\section*{Pauli bounds on natural occupations and ensemble $N$-representability}

\subsection*{Conventions}

The one-particle space is spanned by orthonormal spin orbitals $\varphi_1,\varphi_2,\dots$, whose number $M$ is finite or countably infinite. The particle number $N$ is an integer with $1\le N\le M$. The operator $a_\varphi^\dagger$, linear in $\varphi$, creates a fermion in $\varphi$, its adjoint $a_\varphi$ removes one, and
\begin{equation}\label{eq:car}
a_\varphi a_\chi^\dagger+a_\chi^\dagger a_\varphi=\langle\varphi|\chi\rangle,\qquad a_\varphi a_\chi+a_\chi a_\varphi=0 .
\end{equation}
We write $a_k$ for $a_{\varphi_k}$ and $|0\rangle$ for the vacuum. A set of indices $K=\{k_1<\dots<k_N\}$ defines the Slater determinant
\begin{equation}
|K\rangle=a_{k_1}^\dagger\cdots a_{k_N}^\dagger|0\rangle .
\end{equation}
These determinants form an orthonormal basis of the $N$-fermion space, and $a_k^\dagger a_k|K\rangle$ equals $|K\rangle$ if $k\in K$ and zero otherwise. A state is a \emph{single determinant} if, up to a phase, it equals one $|K\rangle$ in some orthonormal basis of spin orbitals.

An \emph{$N$-fermion ensemble} is an operator
\begin{equation}\label{eq:ens}
\hat\Gamma=\sum_i w_i|\Psi_i\rangle\langle\Psi_i|,\qquad w_i>0,\qquad\sum_i w_i=1,
\end{equation}
in which every $\Psi_i$ is a normalised state of the same number $N$ of fermions. A pure state is an ensemble with one term. The one-particle density matrix $\gamma$ of the ensemble is defined by
\begin{equation}\label{eq:def}
\langle\varphi|\gamma|\chi\rangle=\operatorname{Tr}\bigl(\hat\Gamma\,a_\chi^\dagger a_\varphi\bigr).
\end{equation}
An operator $\gamma$ is \emph{ensemble $N$-representable} if some ensemble \eqref{eq:ens} yields it in this way.

\subsection*{Problem 1. Natural orbitals}

Show that $\gamma$ is Hermitian and positive, and find its trace. Express the density and the mean of a one-body operator through the eigenvalues of $\gamma$.

\paragraph{Solution.} Insert \eqref{eq:ens} into \eqref{eq:def} and move the creation operator into the bra:
\begin{equation}
\langle\varphi|\gamma|\chi\rangle=\sum_i w_i\langle a_\chi\Psi_i|a_\varphi\Psi_i\rangle .
\end{equation}
Exchanging $\varphi$ and $\chi$ conjugates the right side, so $\gamma$ is Hermitian. Setting $\chi=\varphi$ gives a sum of squared norms,
\begin{equation}\label{eq:lower}
\langle\varphi|\gamma|\varphi\rangle=\sum_i w_i\|a_\varphi\Psi_i\|^2\ge0 .
\end{equation}

\begin{quote}
\textbf{Predict.} What does $\sum_k a_k^\dagger a_k$ do to a determinant, and what trace follows?
\end{quote}

The sum counts the occupied orbitals. It multiplies each determinant, and hence each $\Psi_i$, by $N$, so $\operatorname{Tr}\gamma=N$. By the spectral theorem, a positive operator of finite trace has a complete orthonormal set of eigenvectors. Taking these as the basis,
\begin{equation}\label{eq:nat}
\gamma=\sum_k n_k|\varphi_k\rangle\langle\varphi_k|,\qquad n_k\ge0,\qquad\sum_k n_k=N .
\end{equation}
The eigenvectors are the \emph{natural orbitals} and the $n_k$ are the \emph{natural occupations}. For a one-body operator $\hat H=\sum_{jk}\langle\varphi_j|h|\varphi_k\rangle a_j^\dagger a_k$, definition \eqref{eq:def} gives
\begin{equation}\label{eq:one}
\operatorname{Tr}(\hat\Gamma\hat H)=\sum_k n_k\langle\varphi_k|h|\varphi_k\rangle ,
\end{equation}
provided the sum converges absolutely. In particular the density is $\rho(\mathbf r)=\sum_{k,\sigma}n_k|\varphi_k(\mathbf r,\sigma)|^2$, where $\sigma$ is the spin coordinate. Two ensembles with the same $\gamma$ thus have the same density and the same kinetic energy.

\subsection*{Problem 2. The Pauli bounds}

Find an upper bound on $n_k$, and describe the ensembles in which an occupation reaches either end of its range.

\paragraph{Solution.} The conditions in \eqref{eq:nat} would still allow one orbital to hold all $N$ particles.

\begin{quote}
\textbf{Predict.} The lower bound came from the norm of $a_\varphi\Psi_i$. Which norm gives an upper bound?
\end{quote}

It is the norm of $a_\varphi^\dagger\Psi_i$. For normalised $\varphi$, equation \eqref{eq:car} reads $1-a_\varphi^\dagger a_\varphi=a_\varphi a_\varphi^\dagger$, and its ensemble average is
\begin{equation}
1-\langle\varphi|\gamma|\varphi\rangle=\sum_i w_i\|a_\varphi^\dagger\Psi_i\|^2\ge0 .
\end{equation}
Choosing $\varphi=\varphi_k$ and using \eqref{eq:lower} gives the Pauli bounds, together with the trace condition:
\begin{equation}\label{eq:pauli}
0\le n_k\le1,\qquad\sum_k n_k=N .
\end{equation}
No Hamiltonian entered the argument, so the bounds hold with any interaction. They refer to spin orbitals. A diagonal element of the spin-summed density matrix adds two such terms, one for each spin, and lies between 0 and 2.

For the end points, use determinants built from the natural orbitals and define $p_K=\langle K|\hat\Gamma|K\rangle=\sum_i w_i|\langle K|\Psi_i\rangle|^2$. These numbers are non-negative and add up to 1. Since $a_k^\dagger a_k$ is diagonal in this basis,
\begin{equation}\label{eq:prob}
n_k=\sum_{K\ni k}p_K .
\end{equation}
So $n_k$ is the probability that orbital $k$ is occupied. If $n_k=0$, no determinant containing $k$ appears in any $\Psi_i$. If $n_k=1$, every determinant that appears contains $k$.

\subsection*{Problem 3. Idempotency}

Prove that $\gamma^2=\gamma$ if and only if the ensemble is a pure state that is a single determinant. Turn this into a test on one number.

\paragraph{Solution.} Start with a determinant $|K\rangle$. For $j\ne k$ the vector $a_j^\dagger a_k|K\rangle$ is zero or, up to a sign, a different determinant, so its overlap with $|K\rangle$ vanishes. For $j=k$ the overlap is 1 if $k\in K$ and 0 otherwise. The density matrix is therefore
\begin{equation}\label{eq:proj}
P_K=\sum_{k\in K}|\varphi_k\rangle\langle\varphi_k| ,
\end{equation}
an orthogonal projector, and $P_K^2=P_K$.

\begin{quote}
\textbf{Predict.} Could a mixture of different states also have an idempotent density matrix? Count the determinants that \eqref{eq:prob} leaves available.
\end{quote}

If $\gamma^2=\gamma$, then $n_k^2=n_k$, so each occupation is 0 or 1. By the trace condition $N$ of them equal 1; call their index set $K_0$. Any other set $K$ of $N$ indices contains an index outside $K_0$. That orbital has zero occupation, so $p_K=0$ by \eqref{eq:prob}. Because all $w_i$ are positive, $\langle K|\Psi_i\rangle=0$ for every $i$ and every $K\ne K_0$. Each $\Psi_i$ is then $|K_0\rangle$ times a phase, and $\hat\Gamma=|K_0\rangle\langle K_0|$. A mixture of different states is excluded.

Now define the \emph{idempotency defect}
\begin{equation}\label{eq:defect}
D=\operatorname{Tr}(\gamma-\gamma^2)=\sum_k n_k(1-n_k).
\end{equation}
By \eqref{eq:pauli} each term is non-negative. Hence $D\ge0$, and $D=0$ holds if and only if the state is a single determinant.

\subsection*{Problem 4. Two superpositions}

Take $N=2$, $M=4$ and a real angle $\alpha$. Find $\gamma$ and $D$ for
\begin{equation}
\Psi_A=\cos\alpha\,|12\rangle+\sin\alpha\,|13\rangle,\qquad
\Psi_B=\cos\alpha\,|12\rangle+\sin\alpha\,|34\rangle .
\end{equation}

\paragraph{Solution.} The operator $a_j^\dagger a_k$ changes at most one orbital of a determinant.

\begin{quote}
\textbf{Predict.} Both states are written with two determinants. Do both have $D>0$ at a general angle?
\end{quote}

In $\Psi_A$ the determinants differ in one orbital, so cross terms survive:
\begin{equation}
\gamma_A=\begin{pmatrix}1&0&0&0\\0&\cos^2\alpha&\sin\alpha\cos\alpha&0\\0&\sin\alpha\cos\alpha&\sin^2\alpha&0\\0&0&0&0\end{pmatrix}.
\end{equation}
The central block projects onto $\chi=\cos\alpha\,\varphi_2+\sin\alpha\,\varphi_3$, so $D=0$. The determinant promised by Problem 3 is $\Psi_A=a_1^\dagger a_\chi^\dagger|0\rangle$.

In $\Psi_B$ the determinants differ in two orbitals, and the cross terms vanish:
\begin{equation}
\gamma_B=\operatorname{diag}(\cos^2\alpha,\cos^2\alpha,\sin^2\alpha,\sin^2\alpha),\qquad D=\sin^2 2\alpha .
\end{equation}
Unless $\sin2\alpha=0$, no choice of orbitals turns $\Psi_B$ into one determinant. The mixture of $|12\rangle$ and $|34\rangle$ with weights $\cos^2\alpha$ and $\sin^2\alpha$ has the same density matrix $\gamma_B$. A positive defect therefore does not decide whether a state is pure or mixed.

\subsection*{Problem 5. The bounds are sufficient}

Let $\gamma$ be a Hermitian operator with a complete orthonormal set of eigenvectors and with eigenvalues that satisfy \eqref{eq:pauli}. Construct an $N$-fermion ensemble that yields it.

\paragraph{Solution.} Try a mixture of determinants made of the eigenvectors of $\gamma$,
\begin{equation}\label{eq:mix}
\hat\Gamma=\sum_K p_K|K\rangle\langle K| .
\end{equation}
Definition \eqref{eq:def} is linear in $\hat\Gamma$, so by \eqref{eq:proj} this mixture has the density matrix $\sum_K p_KP_K$. That operator is diagonal in the chosen basis, with entries $\sum_{K\ni k}p_K$. It remains to find probabilities $p_K$ that satisfy \eqref{eq:prob} for the prescribed $n_k$.

Lay the occupations end to end on a line. With $s_0=0$ and $s_k=n_1+\dots+n_k$, give orbital $k$ the half-open interval
\begin{equation}
I_k=[s_{k-1},s_k),
\end{equation}
of length $n_k$. Since the occupations are non-negative and sum to $N$, each point of $[0,N)$ lies in one and just one of these intervals. For $t$ in $[0,1)$, place on the line a comb with $N$ teeth, at $t,\ t+1,\ \dots,\ t+N-1$.

\begin{quote}
\textbf{Predict.} Can two teeth fall into the same interval? Which hypothesis has not yet been used?
\end{quote}

The unused hypothesis is $n_k\le1$. Two points of a half-open interval of length at most 1 are less than 1 apart, whereas two teeth are at least 1 apart. The teeth therefore select $N$ different orbitals. Their index set $K(t)$ defines a determinant.

\begin{quote}
\textbf{Predict.} Draw $t$ uniformly from $[0,1)$. With what probability is orbital $k$ selected?
\end{quote}

Let $u_k(x)$ be 1 on $I_k$ and 0 elsewhere. The sum of $u_k$ over the teeth is 1 if $k\in K(t)$ and 0 otherwise. As $t$ runs from 0 to 1, the teeth together sweep $[0,N)$ once, so the probability is
\begin{equation}\label{eq:sweep}
\int_0^1\sum_{l=0}^{N-1}u_k(t+l)\,dt=\int_0^N u_k(x)\,dx=n_k .
\end{equation}
Define $p_K$ as the length of the set of $t$ for which $K(t)=K$. This set is an interval, possibly empty, because it is fixed by requiring each tooth to lie in a specified interval. There are countably many sets $K$ even for infinite $M$, and each $t$ belongs to one of them, so $\sum_K p_K=1$. Equation \eqref{eq:sweep} is then the required relation \eqref{eq:prob}. After terms of zero weight are dropped, \eqref{eq:mix} is the ensemble sought.

Together with Problems 1 and 2 this proves \textbf{Coleman's theorem}: an operator $\gamma$ is ensemble $N$-representable if and only if it is Hermitian and
\begin{equation}\label{eq:coleman}
0\le\gamma\le1,\qquad\operatorname{Tr}\gamma=N .
\end{equation}

\subsection*{Problem 6. Using the comb}

Build a two-fermion ensemble with occupations $(5/6,\,2/3,\,1/3,\,1/6)$. Is it the one ensemble with this density matrix?

\paragraph{Solution.} The occupations lie between 0 and 1 and sum to 2. The intervals end at $5/6$, $3/2$, $11/6$ and 2. The first tooth passes from orbital 1 to orbital 2 at $t=5/6$. The second passes from orbital 2 to orbital 3 at $t=1/2$, and on to orbital 4 at $t=5/6$. The weights are
\begin{equation}
p_{12}=\tfrac12,\qquad p_{13}=\tfrac13,\qquad p_{24}=\tfrac16 .
\end{equation}
They give $n_1=1/2+1/3=5/6$, $n_2=1/2+1/6=2/3$, $n_3=1/3$ and $n_4=1/6$, as required.

\begin{quote}
\textbf{Predict.} Lay the intervals down in the order 1, 4, 2, 3. Does $\gamma$ change? Does $\hat\Gamma$?
\end{quote}

Equation \eqref{eq:sweep} does not depend on the order, so $\gamma$ is unchanged. The intervals now end at $5/6$, 1, $5/3$ and 2, and the weights become
\begin{equation}
p_{12}=\tfrac23,\qquad p_{13}=\tfrac16,\qquad p_{34}=\tfrac16 .
\end{equation}
Orbitals 3 and 4 are occupied together with probability $1/6$ in this ensemble and with probability 0 in the first. The two ensembles agree on all one-body means and differ on a two-body mean.

\subsection*{Problem 7. Why the theorem needs ensembles}

Take $N=2$, with $n_1=n_2=n_3=2/3$ and all other occupations zero. Decide whether this $\gamma$ comes from an ensemble, and whether it comes from a pure state.

\paragraph{Solution.} Conditions \eqref{eq:coleman} hold, and the comb gives $p_{12}=p_{13}=p_{23}=1/3$.

\begin{quote}
\textbf{Predict.} Two fermions in three orbitals leave one hole. What occupations can a pure state with one hole have?
\end{quote}

By Problem 2, a pure state with this $\gamma$ contains no orbital beyond the first three. With $L=\{1,2,3\}$, it can therefore be written as
\begin{equation}
\Psi=c_1|23\rangle-c_2|13\rangle+c_3|12\rangle=\sum_{k=1}^3c_k\,a_k|L\rangle,\qquad\sum_k|c_k|^2=1 .
\end{equation}
For $k\le3$, equation \eqref{eq:car} gives $a_k^\dagger\Psi=c_k|L\rangle$. Within these three orbitals, then,
\begin{equation}
\langle\varphi_j|\gamma|\varphi_k\rangle=\delta_{jk}-\langle a_j^\dagger\Psi|a_k^\dagger\Psi\rangle=\delta_{jk}-c_j^*c_k .
\end{equation}
This is the unit matrix minus a projector of rank one, with eigenvalues $(1,1,0)$ for every choice of the $c_k$. No pure state has the prescribed occupations. Conditions \eqref{eq:coleman} are thus sufficient for ensembles and, in general, insufficient for pure states.

\subsection*{Problem 8. Fermi--Dirac occupations at fixed particle number}

Independent fermions have orbitals $\varphi_k$ with energies $\varepsilon_k$. Let $T>0$ and $M>N$, and suppose that $Z=\sum_k e^{-\varepsilon_k/k_BT}$ is finite, where $k_B$ is the Boltzmann constant. Define
\begin{equation}\label{eq:fd}
\gamma_T=\sum_k f_k|\varphi_k\rangle\langle\varphi_k|,\qquad f_k=\frac1{e^{(\varepsilon_k-\mu)/k_BT}+1}.
\end{equation}
Show that the chemical potential $\mu$ can be chosen to make $\gamma_T$ ensemble $N$-representable, and find its defect.

\paragraph{Solution.} The exponential is positive and finite, so $0<f_k<1$. The bound $f_k<e^{(\mu-\varepsilon_k)/k_BT}$ makes $S(\mu)=\sum_k f_k$ converge uniformly on bounded ranges of $\mu$, so $S$ is continuous. It increases strictly, from 0 as $\mu\to-\infty$ to $M$ as $\mu\to\infty$. There is thus a unique $\mu$ with $S(\mu)=N$, and at that value Coleman's theorem applies.

Differentiating \eqref{eq:fd} gives $k_BT\,\partial f_k/\partial\mu=f_k(1-f_k)$. These terms obey the same bound as $f_k$, so they may be summed:
\begin{equation}\label{eq:dT}
D=\sum_k f_k(1-f_k)=k_BT\,\frac{\partial S}{\partial\mu}>0 .
\end{equation}
By Problem 3, no single determinant yields $\gamma_T$.

In the grand-canonical ensemble of independent fermions, each orbital is occupied independently with probability $f_k$. The variances $f_k(1-f_k)$ add, so the particle number has variance $D$. The comb reproduces the same $\gamma_T$ with a particle number of zero variance.

\begin{quote}
\textbf{Predict.} Must the fixed-$N$ ensemble from the comb be the canonical ensemble at temperature $T$?
\end{quote}

A counterexample needs one fermion and two orbitals, with energies 0 and $\Delta>0$. The condition $f_1+f_2=1$ gives $\mu=\Delta/2$, so $f_1=1/(1+e^{-\Delta/2k_BT})$. The canonical probability of the lower orbital is $1/(1+e^{-\Delta/k_BT})$, which is larger. The two ensembles differ.

\subsection*{Problem 9. A model of aluminium at 1000 K}

Model the conduction electrons of aluminium as non-interacting particles with the free-electron mass $m_e$, in a periodic cube of volume $V$ with zero potential. Take $T=1000$ K and an assumed density $\rho=N/V=180$ nm$^{-3}$. All numbers below belong to this model, in the limit of large $V$ at fixed $\rho$. Test whether Boltzmann occupations are representable, and then find $\mu$ for the Fermi--Dirac occupations.

\paragraph{Solution.} The orbitals are plane waves of wave vector $\mathbf q$, each with two spin states and energy $\hbar^2q^2/2m_e$. In a finite cube $Z$ is a convergent Gaussian sum, so Problem 8 applies. For large $V$, the sum over orbitals of each spin becomes $V\int d^3q/(2\pi)^3$. The number of orbitals below an energy $\varepsilon$ is then $N(\varepsilon/E_F)^{3/2}$, where
\begin{equation}
E_F=\frac{\hbar^2}{2m_e}(3\pi^2\rho)^{2/3}=11.62\ \text{eV}.
\end{equation}
The thermal energy is $k_BT=86.2$ meV, and the reduced temperature is $\theta=k_BT/E_F=0.00741$. Differentiating the orbital count and setting $y=\varepsilon/k_BT$ gives, for a summand $G$,
\begin{equation}\label{eq:dos}
\frac1N\sum_kG(y_k)\ \longrightarrow\ \frac32\,\theta^{3/2}\int_0^\infty y^{1/2}G(y)\,dy .
\end{equation}

\begin{quote}
\textbf{Predict.} The Boltzmann occupations $b_k=Ne^{-y_k}/Z$ are positive and sum to $N$. Does a fermion ensemble have them?
\end{quote}

The largest of them, $b_{\max}=N/Z$, belongs to $\mathbf q=0$. With $G=e^{-y}$ the integral in \eqref{eq:dos} is $\sqrt\pi/2$, so
\begin{equation}
b_{\max}=\frac4{3\sqrt\pi}\,\theta^{-3/2}=1179.
\end{equation}
This exceeds 1. By Problem 2, no fermion ensemble, interacting or not, has these occupations.

For the Fermi--Dirac occupations put $\eta=\mu/k_BT$ and
\begin{equation}
f(y)=\frac1{e^{y-\eta}+1},\qquad J_\nu(\eta)=\int_0^\infty y^\nu f(y)\,dy .
\end{equation}
The trace condition becomes
\begin{equation}\label{eq:norm}
\tfrac32\,\theta^{3/2}J_{1/2}(\eta)=1 .
\end{equation}
Its numerical root is $\eta=134.89$, which puts $\mu$ below $E_F$ by $0.525$ meV. For a closed form, use the Sommerfeld expansion, valid for $\nu>-1$ as $\eta\to\infty$:
\begin{equation}\label{eq:somm}
J_\nu(\eta)=\frac{\eta^{\nu+1}}{\nu+1}\left[1+\frac{\pi^2\nu(\nu+1)}{6\eta^2}+O(\eta^{-4})\right].
\end{equation}
Through second order, \eqref{eq:norm} reads $(\theta\eta)^{3/2}(1+\pi^2/8\eta^2)=1$, and hence
\begin{equation}\label{eq:mu}
\frac{\mu}{E_F}=\theta\eta=1-\frac{\pi^2}{12}\theta^2+O(\theta^4).
\end{equation}
The quadratic term gives a shift of $0.525$ meV, in agreement with the numerical root.

\subsection*{Problem 10. How far is the aluminium model from a determinant?}

For the model of Problem 9, find the defect per electron, the energies from which it comes, and the mean fraction of electrons above $E_F$. State which $N$-fermion states can have this density matrix.

\paragraph{Solution.} Write $x=(\varepsilon-\mu)/k_BT$. The occupations at $x$ and $-x$ add up to 1, and an orbital at either energy contributes
\begin{equation}
f(1-f)=\frac1{4\cosh^2(x/2)}
\end{equation}
to the defect. At $1000$ K the values are as follows.

\begin{center}
\begin{tabular}{ccccc}
$|x|$ & $|\varepsilon-\mu|$ (meV) & $f$ below $\mu$ & $f$ above $\mu$ & $f(1-f)$\\
\hline
0 & 0 & $1/2$ & $1/2$ & $1/4$\\
1 & $86.2$ & $0.731$ & $0.269$ & $0.197$\\
2 & $172$ & $0.881$ & $0.119$ & $0.105$\\
4 & $345$ & $0.982$ & $0.018$ & $0.018$
\end{tabular}
\end{center}

The largest occupation, at the bottom of the band, falls short of 1 by $1/(e^\eta+1)$, so the upper Pauli bound is respected there too.

\begin{quote}
\textbf{Predict.} The shift of $\mu$ is of second order in $\theta$. Of what order is $D/N$?
\end{quote}

Since $f(1-f)=-df/dy$, we can insert \eqref{eq:dT} into \eqref{eq:dos} and integrate by parts. The boundary terms vanish, and \eqref{eq:norm} removes the prefactor:
\begin{equation}\label{eq:DN}
\frac DN=\frac34\,\theta^{3/2}J_{-1/2}(\eta)=\frac{J_{-1/2}(\eta)}{2J_{1/2}(\eta)} .
\end{equation}
By \eqref{eq:somm} the ratio is $(3/2\eta)\,[1-\pi^2/6\eta^2+O(\eta^{-4})]$. Eliminating $\eta$ with \eqref{eq:mu} gives
\begin{equation}
\frac DN=\frac32\,\theta\left[1-\frac{\pi^2}{12}\theta^2+O(\theta^4)\right].
\end{equation}
The defect is of first order in $\theta$. Equation \eqref{eq:DN} gives $D/N=1.1119\,\%$, and the leading term $3\theta/2$ gives $1.1119\,\%$.

Replacing \eqref{eq:DN} by its leading term requires $\theta\ll1$, as the plot of both against $\theta$ shows, with $\eta$ found from \eqref{eq:norm} at each point. The aluminium model at $1000$ K, with $\theta=0.00741$, lies well inside the range where the two curves coincide. As $\theta$ approaches and passes 1, the full result falls below the line $3\theta/2$ and levels off towards 1, a value it cannot exceed because $D=N-\operatorname{Tr}\gamma^2$.

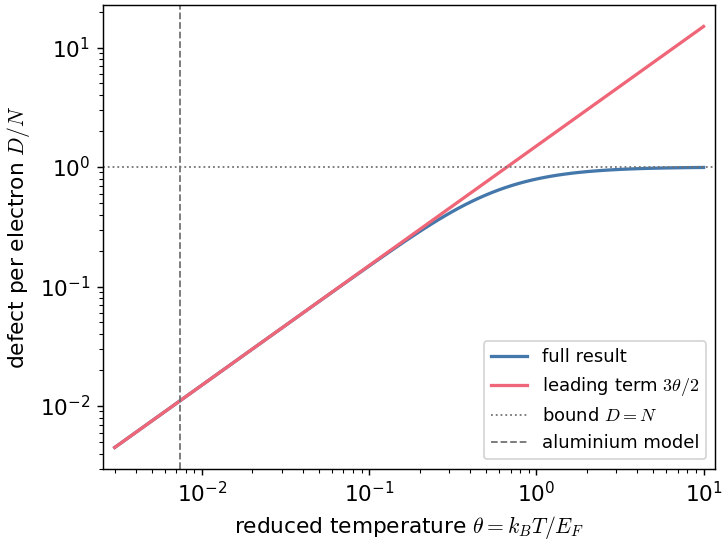

To leading order in $\theta$, the factor $y^{1/2}$ is constant across the peak of $f(1-f)$. The peak has unit area in $x$, so the share of $D$ that comes from $|x|\le x_0$ is
\begin{equation}
\int_{-x_0}^{x_0}\frac{dx}{4\cosh^2(x/2)}=\tanh\frac{x_0}2 .
\end{equation}
With $x_0=4$, the orbitals within $0.345$ eV of $\mu$ supply $96.4\,\%$ of the defect.

The fraction $X$ of electrons above $E_F$ follows from \eqref{eq:dos} with the lower limit $y=1/\theta$. As $\theta\to0$, this limit approaches $\eta$ by \eqref{eq:mu}, and to leading order
\begin{equation}
X=\frac32\,\theta^{3/2}\int_{1/\theta}^\infty y^{1/2}f(y)\,dy\simeq\frac32\,\theta\int_0^\infty\frac{dx}{e^x+1}=\frac32\,\theta\ln2 .
\end{equation}
The full integral gives $X=0.771\,\%$ and the leading term gives $0.771\,\%$.

\begin{quote}
\textbf{Predict.} Can the model's density matrix come from an ensemble with a fixed number of electrons? Can it come from one determinant?
\end{quote}

In each finite cube the occupations lie strictly between 0 and 1 and sum to $N$. By Problem 5 they are reproduced by a mixture of plane-wave determinants, each holding $N$ electrons, with weights given by the comb. By \eqref{eq:one}, every ensemble with this density matrix has the same uniform density, the same kinetic energy and the same mean fraction of electrons above $E_F$. By Problem 3, none of them is a single determinant: the defect is positive in each cube, and at $1000$ K it tends to $0.0111$ per electron as the cube grows.